Dear colleague,

The slope you should give a grounded field plate, if the lateral field in the depleted channel beneath it is to be uniform, is fixed by three quantities: the field $E_0$ you want, the sheet density $n_s$ of the channel and the permittivity $\varepsilon_i$ of the insulator. I shall first show that a uniform field with no flux into the GaN forces the plate to be a plane with $\tan\theta=\varepsilon_iE_0/(qn_s)$. I shall then give you a closed electrode geometry in which that angle is also sufficient, find what survives at a different bias, include the thickness of the AlGaN barrier, and work out one example.

\paragraph{Conventions and premises.}
I use SI units. The elementary charge is $q>0$, and every permittivity is absolute, so that $\varepsilon_i=\kappa_i\varepsilon_0$ with $\kappa_i$ the dielectric constant. The coordinate $x$ runs along the channel towards the drain, $y$ points upwards along the $c$ axis, and nothing depends on the third coordinate. The GaN lies in $y<0$ and the insulator in $y>0$. The angle $\theta$ of the plate is measured from the plane of the channel. The field is $\mathbf E=-\nabla\phi$, and the electrostatic potential $\phi$ is zero on the plate. By the lateral field I mean $\partial\phi/\partial x$ on the channel. A uniform lateral field $E_0>0$ thus has the vector component $E_x=-E_0$, pointing away from the drain.

The premises are these.
\begin{enumerate}
\item[(P1)] The problem is electrostatic, and each medium is linear, homogeneous and free of volume charge. The insulator is isotropic. The GaN has principal permittivities $\varepsilon_x$ and $\varepsilon_y$. Spontaneous and piezoelectric polarisation are uniform within each layer and independent of bias, and they are counted through the fixed charges they leave at the interfaces. The symbol $\mathbf D$ and the word flux refer to the remaining part of the displacement, permittivity times field.
\item[(P2)] All fixed charge is spread uniformly over the plane $y=0$; the barrier has zero thickness until I say otherwise. The density $n_s$ is that of the two-dimensional electron gas which neutralises this charge. In the off state the electrons have been removed from the stretch of channel considered, which leaves the positive sheet charge $\sigma=qn_s$.
\item[(P3)] The plate is a perfect conductor. It bounds a connected region of insulator that adjoins the depleted stretch.
\item[(P4)] No vertical flux passes just below the sheet: $D_y(x,0^-)=0$.
\end{enumerate}

By (P1), Gauss's law in the two media reads
\begin{equation}\label{eq:laplace}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=0\quad(y>0),\qquad
\varepsilon_x\frac{\partial^2\phi}{\partial x^2}+\varepsilon_y\frac{\partial^2\phi}{\partial y^2}=0\quad(y<0).
\end{equation}
The potential is continuous across the sheet, and Gauss's law for a thin box enclosing a piece of the sheet gives
\begin{equation}\label{eq:jump}
D_y(x,0^+)-D_y(x,0^-)=\sigma .
\end{equation}
I admit solutions whose field energy is finite in every bounded region and whose gradient is continuous up to the sheet from either side, its end points excepted.

\paragraph{A uniform field fixes the shape of the plate.}
Suppose that the lateral field equals $E_0$ along an interval of the sheet. The potential there is linear in $x$, and I put the origin where this linear function, extended if need be, vanishes. With (P4), equation \eqref{eq:jump} sends the whole flux of the sheet upwards. On the insulator side of the interval we therefore know both the potential and its normal derivative:
\begin{equation}\label{eq:cauchy}
\phi(x,0)=E_0x,\qquad
\frac{\partial\phi}{\partial y}(x,0^+)=-E_\perp,\qquad
E_\perp\equiv\frac{qn_s}{\varepsilon_i}.
\end{equation}
The function
\begin{equation}\label{eq:phi}
\phi(x,y)=E_0x-E_\perp y\qquad(y>0)
\end{equation}
meets both conditions, and it satisfies \eqref{eq:laplace} because its second derivatives vanish.

To see that there is no other solution, let $w$ be the difference between any solution and \eqref{eq:phi}. It is harmonic, so $f=\partial w/\partial x-i\,\partial w/\partial y$ obeys the Cauchy--Riemann equations and is an analytic function of $x+iy$. On the interval, $w=0$ makes $\partial w/\partial x$ vanish, and the second condition in \eqref{eq:cauchy} makes $\partial w/\partial y$ vanish, so $f=0$ there. The Schwarz reflection principle continues $f$ analytically across the interval. The continued function vanishes on a segment inside its domain, and by the identity theorem it vanishes throughout the connected region of (P3). Hence $w$ is constant, and the constant is zero because $w=0$ on the interval.

The underside of the plate is at zero potential, so it has to lie in the set where \eqref{eq:phi} vanishes. That set is a straight line in the $(x,y)$ plane, at the height
\begin{equation}\label{eq:height}
h(x)=\frac{E_0}{E_\perp}\,x=\frac{\varepsilon_iE_0}{qn_s}\,x .
\end{equation}
The plate is therefore plane, and its slope $dh/dx=\tan\theta$ is
\begin{equation}\label{eq:angle}
\boxed{\;\tan\theta=\frac{\varepsilon_iE_0}{qn_s}\;}
\end{equation}
with $0<\theta<\pi/2$. No step assumed a small slope. At a given $E_0$, a lower sheet density or a larger insulator permittivity calls for a steeper plate.

Equation \eqref{eq:height} fixes the position of the plate as well as its slope. Multiplying it by $E_\perp$ gives $\phi(x,0)=qn_sh(x)/\varepsilon_i$: the channel potential at each point equals the voltage across a parallel-plate capacitor of thickness $h(x)$ that carries the charge density $qn_s$. This relation holds at any slope because \eqref{eq:phi} is linear in $y$ along each vertical line.

The same argument determines the potential in the GaN. Replacing $y$ by $y\sqrt{\varepsilon_x/\varepsilon_y}$ turns the second equation of \eqref{eq:laplace} into Laplace's equation. The data on the interval are $\phi=E_0x$ and, by (P4), $\partial\phi/\partial y=0$, so
\begin{equation}\label{eq:below}
\phi(x,y)=E_0x\qquad(y<0).
\end{equation}
The field in the GaN is horizontal and has the magnitude $E_0$ at every depth. The permittivities of the GaN do not appear in \eqref{eq:angle} because this field carries no flux across the sheet.

\paragraph{Field and charge in the insulator.}
From \eqref{eq:phi}, the field in the insulator is the constant vector $(-E_0,E_\perp)$. Using $E_0=E_\perp\tan\theta$, I can write it as
\begin{equation}\label{eq:field}
\mathbf E=E_i\,(-\sin\theta,\cos\theta),\qquad
E_i=\sqrt{E_0^2+E_\perp^2}=\frac{E_\perp}{\cos\theta}=\frac{E_0}{\sin\theta}.
\end{equation}
It is perpendicular to the direction $(\cos\theta,\sin\theta)$ of the plate, as it must be at a conductor. The unit normal pointing from the metal into the insulator is $\mathbf n=(\sin\theta,-\cos\theta)$, so the plate carries the surface charge density
\begin{equation}\label{eq:plate}
\sigma_p=\varepsilon_i\,\mathbf E\cdot\mathbf n=-\varepsilon_iE_i=-\frac{qn_s}{\cos\theta}.
\end{equation}
A field line that leaves the sheet at $x$ is straight and meets the plate at right angles, a distance $x\cos\theta$ from the origin. The lines from a stretch $0<x<L$ thus end on a length $L\cos\theta$ of plate. By \eqref{eq:plate} that length holds the charge $-qn_sL$ per unit width, which balances the charge of the stretch. None of the sheet's flux is left to travel along the channel, and this is why the lateral field does not build up towards the origin.

\paragraph{A geometry in which the angle is sufficient.}
So far I have shown that the angle is necessary. To show that it produces the uniform field I need a complete boundary-value problem, including the drain. Introduce the distance $s$ along the plate and the distance $p$ from it,
\begin{equation}\label{eq:sp}
s=x\cos\theta+y\sin\theta,\qquad p=x\sin\theta-y\cos\theta,
\end{equation}
and consider the following model cell, with any angle $0<\theta<\pi/2$.

The GaN fills the rectangle $0<x<L$, $-d<y<0$, and the sheet is depleted over the whole length $L$. The insulator fills the region $y>0$, $0<p<L\sin\theta$, $s<\ell$, where $\ell>L\cos\theta$. The grounded electrode consists of the wall $x=0$ in the GaN and the plate $p=0$, which meet at the origin. The drain electrode, at a potential $V>0$, consists of the wall $x=L$ in the GaN and the face $p=L\sin\theta$, parallel to the plate. No flux crosses the two remaining boundaries, $y=-d$ and $s=\ell$. In this cell I keep (P1) to (P3) but do not impose (P4), which will come out as a consequence.

The cell has at most one solution. The difference $w$ of two solutions vanishes on both electrodes, sends no flux through the remaining boundaries, and has continuous value and continuous normal flux across the sheet, since $\sigma$ cancels in \eqref{eq:jump}. Multiply \eqref{eq:laplace} for $w$ by $w$, with the factor $\varepsilon_i$ in the insulator, and integrate by parts over each medium. The terms on the outer boundary vanish and the two terms on the sheet cancel, leaving
\begin{equation}\label{eq:energy}
\int_{\mathrm{ins}}\varepsilon_i|\nabla w|^2\,dx\,dy
+\int_{\mathrm{GaN}}\left[\varepsilon_x\Big(\frac{\partial w}{\partial x}\Big)^2+\varepsilon_y\Big(\frac{\partial w}{\partial y}\Big)^2\right]dx\,dy=0 .
\end{equation}
Both integrands are non-negative, so $w$ is constant, and it is zero because it vanishes on the electrodes.

Now define the field belonging to the angle, and a trial potential, by
\begin{equation}\label{eq:trial}
E_\theta=\frac{qn_s}{\varepsilon_i}\tan\theta,\qquad
\phi_\theta=\begin{cases}E_\perp\,p/\cos\theta, & y>0,\\ E_\theta\,x, & y<0.\end{cases}
\end{equation}
By \eqref{eq:sp} the upper expression equals $E_\theta x-E_\perp y$. The trial potential is therefore continuous at $y=0$ and satisfies \eqref{eq:laplace} and \eqref{eq:jump}. It vanishes on both parts of the grounded electrode. It is independent of $s$ in the insulator and of $y$ in the GaN, so no flux crosses $s=\ell$ or $y=-d$. On both parts of the drain electrode it takes the value $E_\theta L$. If $V=E_\theta L$, it is consequently the solution of the cell: the lateral field is uniform and (P4) holds.

Conversely, suppose that the lateral field in the cell is uniform, so that $\phi(x,0)=Vx/L$. The function $Vx/L$ then meets every boundary condition of the GaN rectangle, and the argument of \eqref{eq:energy}, applied to that rectangle alone, shows that it is the potential there. Hence (P4) holds, and \eqref{eq:angle} follows with $E_0=V/L$. In this cell, then, the lateral field is uniform if and only if
\begin{equation}\label{eq:iff}
\tan\theta=\frac{\varepsilon_iV}{qn_sL}.
\end{equation}
A cell of given angle and length has a uniform field at the single bias $V=E_\theta L$, which I call the design bias. At that bias the energy $-q\phi$ of an electron falls monotonically along the channel towards the drain. It has no minimum between the electrodes in which part of the gas could remain, which is consistent with (P2).

\paragraph{What this means for breakdown.}
Take as the breakdown criterion of the model that the magnitude of the field must not exceed a permitted value $E_c$ in the GaN or $E_m$ in the insulator. For any potential along a channel of length $L$,
\begin{equation}\label{eq:bound}
V=\int_0^L\frac{\partial\phi}{\partial x}\,dx\le L\,\sup_x\frac{\partial\phi}{\partial x}\le LE_c .
\end{equation}
The shortest drift region that can hold $V$ thus has $L\ge V/E_c$. Equality requires the lateral field to equal $E_c$ all along the channel, and \eqref{eq:below} shows that the cell with $E_0=E_c$ achieves this without exceeding $E_c$ anywhere in the GaN.

The insulator bears the larger field $E_i$ of \eqref{eq:field}. For $E_0<E_m$, the condition $E_i\le E_m$ can be written in either of the equivalent forms
\begin{equation}\label{eq:nmax}
\sin\theta\ge\frac{E_0}{E_m},\qquad
n_s\le n_{\max}=\frac{\varepsilon_i}{q}\sqrt{E_m^2-E_0^2}.
\end{equation}
The uniform-field design is therefore available to drift regions whose density does not exceed $n_{\max}$. This is the sense in which I shall call a density low.

\paragraph{Away from the design bias.}
For $V\ne E_\theta L$ I examine the field at the foot of the plate alone. For this step I hold the sheet charge at $\sigma=qn_s$ as a premise, do not impose the breakdown criterion, and take the GaN to be isotropic, $\varepsilon_x=\varepsilon_y=\varepsilon_s$. The difference $w=\phi-\phi_\theta$ has no source on the sheet, vanishes on the grounded electrode and equals $V-E_\theta L$ on the drain. By linearity it is proportional to $V-E_\theta L$ everywhere.

Use polar coordinates $(r,\chi)$ about the origin, with $\chi$ measured from the sheet, so that the plate is at $\chi=\theta$ and the grounded wall at $\chi=-\pi/2$. The separated solutions of Laplace's equation that vanish on both are
\begin{equation}\label{eq:modes}
w_\nu=\begin{cases}A\,r^\nu\sin[\nu(\theta-\chi)], & 0<\chi<\theta,\\ B\,r^\nu\sin[\nu(\chi+\pi/2)], & -\pi/2<\chi<0.\end{cases}
\end{equation}
Finite energy near the origin requires $\nu>0$. Continuity of the potential and of the normal flux at $\chi=0$ gives
\begin{equation}\label{eq:match}
A\sin\nu\theta=B\sin\frac{\nu\pi}{2},\qquad
-\varepsilon_iA\cos\nu\theta=\varepsilon_sB\cos\frac{\nu\pi}{2}.
\end{equation}
These equations have a non-zero solution when their determinant vanishes:
\begin{equation}\label{eq:nu}
\varepsilon_i\cos\nu\theta\,\sin\frac{\nu\pi}{2}+\varepsilon_s\sin\nu\theta\,\cos\frac{\nu\pi}{2}=0 .
\end{equation}
For $0<\nu<2$ both sines are positive, and dividing by them gives $\varepsilon_i\cot\nu\theta+\varepsilon_s\cot(\nu\pi/2)=0$. The left side decreases strictly with $\nu$. It equals $\varepsilon_i\cot\theta>0$ at $\nu=1$ and tends to $-\infty$ as $\nu\to2$. The smallest exponent $\nu_1$ therefore lies between 1 and 2.

The angular problem is of Sturm--Liouville type with a positive, piecewise constant weight, so its eigenfunctions are complete. Within a radius that reaches no other boundary, $w$ is thus a sum of the solutions \eqref{eq:modes}, and differentiation lowers each power of $r$ by one. As $x\to0$,
\begin{equation}\label{eq:apex}
\frac{\partial\phi}{\partial x}(x,0)=E_\theta+O\big(x^{\nu_1-1}\big),\qquad
D_y(x,0^-)=O\big(x^{\nu_1-1}\big).
\end{equation}
Both remainders tend to zero. With the sheet charge held at $qn_s$, the field at the foot of the plate is therefore finite whatever $V$ is, and its lateral part is the $E_\theta$ set by the angle. At the design bias the remainders vanish identically and this value extends over the whole channel.

Taking the logarithmic differential of $E_\theta$ in \eqref{eq:trial} at fixed $\varepsilon_i$ gives you the tolerances, to first order:
\begin{equation}\label{eq:tol}
\frac{\delta E_\theta}{E_\theta}=\frac{\delta n_s}{n_s}+\frac{2\,\delta\theta}{\sin2\theta},
\end{equation}
with $\delta\theta$ in radians. Electrons trapped uniformly in the plane of the sheet, with density $n_t<n_s$, replace $n_s$ by $n_s-n_t$. They lower both $E_\theta$ and the design bias by the fraction $n_t/n_s$.

\paragraph{A barrier of finite thickness.}
Now relax (P2) by inserting an isotropic AlGaN barrier of thickness $t$ and permittivity $\varepsilon_b$ between the GaN and the insulator. Let it carry uniform fixed charges $\sigma_1$ on its lower face and $\sigma_2$ on its upper face. Neutrality with the electron gas present means $\sigma_1+\sigma_2=qn_s$. Require again a uniform lateral field and (P4). Gauss's law gives $D_y=\sigma_1$ at the bottom of the barrier, and the uniqueness argument that led to \eqref{eq:phi} makes the potential linear throughout the barrier. That potential supplies the data at $y=t$, above which $D_y=\sigma_1+\sigma_2$. A second use of the argument gives the potential in the insulator, so that
\begin{equation}\label{eq:stack}
\phi=\begin{cases}E_0x-\sigma_1y/\varepsilon_b, & 0<y<t,\\ E_0x-\sigma_1t/\varepsilon_b-E_\perp(y-t), & y>t.\end{cases}
\end{equation}
Setting the second line to zero locates the part of the plate that lies in the insulator:
\begin{equation}\label{eq:shift}
h(x)=t+(x-x_0)\tan\theta,\qquad x_0=\frac{\sigma_1t}{\varepsilon_bE_0},
\end{equation}
with the same $\theta$ as in \eqref{eq:angle}. The plate meets the top of the barrier at $(x_0,t)$. By the first line of \eqref{eq:stack}, the zero equipotential continues through the barrier as the straight segment from that point to the origin, and the part of the grounded electrode within the barrier has to follow this segment. The angle depends on the net fixed charge and on the permittivity of the layer that touches the plate, and it is unaffected by how that charge is divided between the two faces of the barrier.

\paragraph{An example.}
Consider a model AlGaN/GaN drift region that is to hold $V=200$~V. I assume a sheet density $n_s=2.0 \times 10^{12}\,\mathrm{cm^{-2}}$, an insulator with $\kappa_i=4$, and permitted fields $E_c=1$~MV/cm and $E_m=3$~MV/cm. These are parameters of the model, and the results below are the model's. I choose $E_0=E_c$, for which \eqref{eq:bound} gives the shortest length, $L=2\,\mu\mathrm{m}$.

The sheet produces the vertical field $E_\perp=0.905$~MV/cm in the insulator, and \eqref{eq:angle} gives
\begin{equation}\label{eq:number}
\tan\theta=1.11,\qquad \theta=47.9^\circ .
\end{equation}
The flux of the depleted channel ends on the first $1.34\,\mu\mathrm{m}$ of the plate, and the parallel drain face stands $1.48\,\mu\mathrm{m}$ from it. The field in the insulator is $E_i=1.35$~MV/cm, below $E_m$. Equivalently, the density lies below the limit $n_{\max}=6.25 \times 10^{12}\,\mathrm{cm^{-2}}$ of \eqref{eq:nmax}. By \eqref{eq:tol}, an error of one degree in the angle changes $E_\theta$, and with it the design bias, by 3.5 per cent to first order.

The plot below shows the angle \eqref{eq:angle} against the sheet density for $E_0=E_c$, $E_c/2$ and $E_c/4$, with $\kappa_i=4$ and $E_c=1$~MV/cm held fixed and the density of this example marked: the plate must be steeper the lower the density or the higher the field you want. The fourth curve, $\cos\theta=E_\perp/E_m$, is where the field in the insulator reaches $E_m=3$~MV/cm, and the permitted designs lie on or below it. Each of the other curves crosses it at its own $n_{\max}$, which is $6.25 \times 10^{12}\,\mathrm{cm^{-2}}$ for $E_0=E_c$.

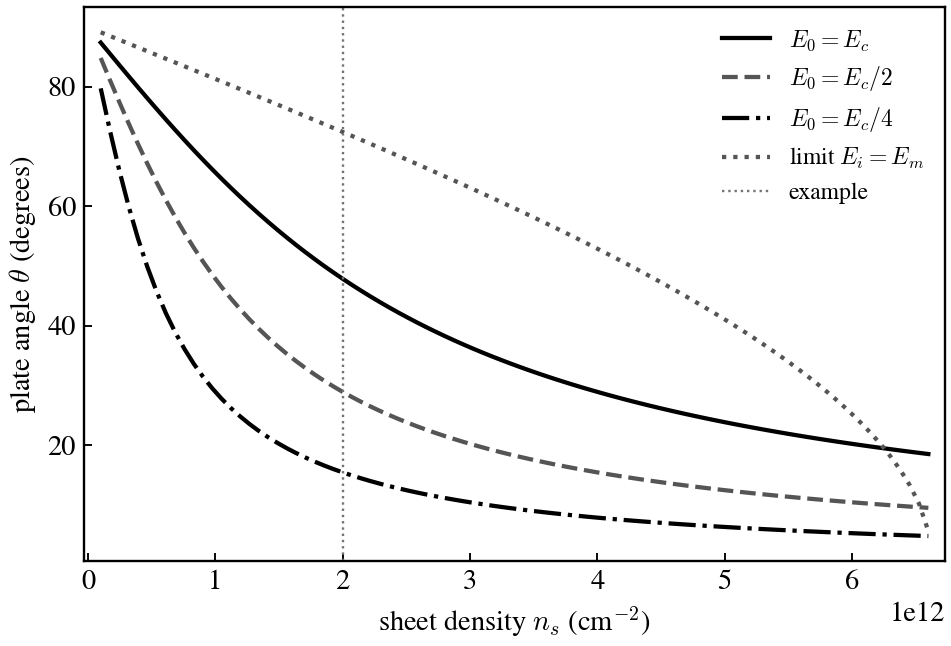

For the field at the foot of the plate away from the design bias I take $\varepsilon_s/\varepsilon_0=10.4$, the compiled static dielectric constant of GaN along $c$ (Ioffe Institute), and assume the same value in the plane. Equation \eqref{eq:nu} then gives $\nu_1=1.16$. The leading correction to the lateral field in \eqref{eq:apex} is multiplied by 0.69 for each tenfold reduction of the distance from the foot of the plate.

Finally, assume a barrier with $t=20$~nm, $\varepsilon_b/\varepsilon_0=9$ and $\sigma_1/q=5.0 \times 10^{12}\,\mathrm{cm^{-2}}$, at the same net density $n_s$. By \eqref{eq:shift} the plate then meets the top of the barrier at $x_0=20.1$~nm, and the angle you need in the insulator remains $47.9^\circ$.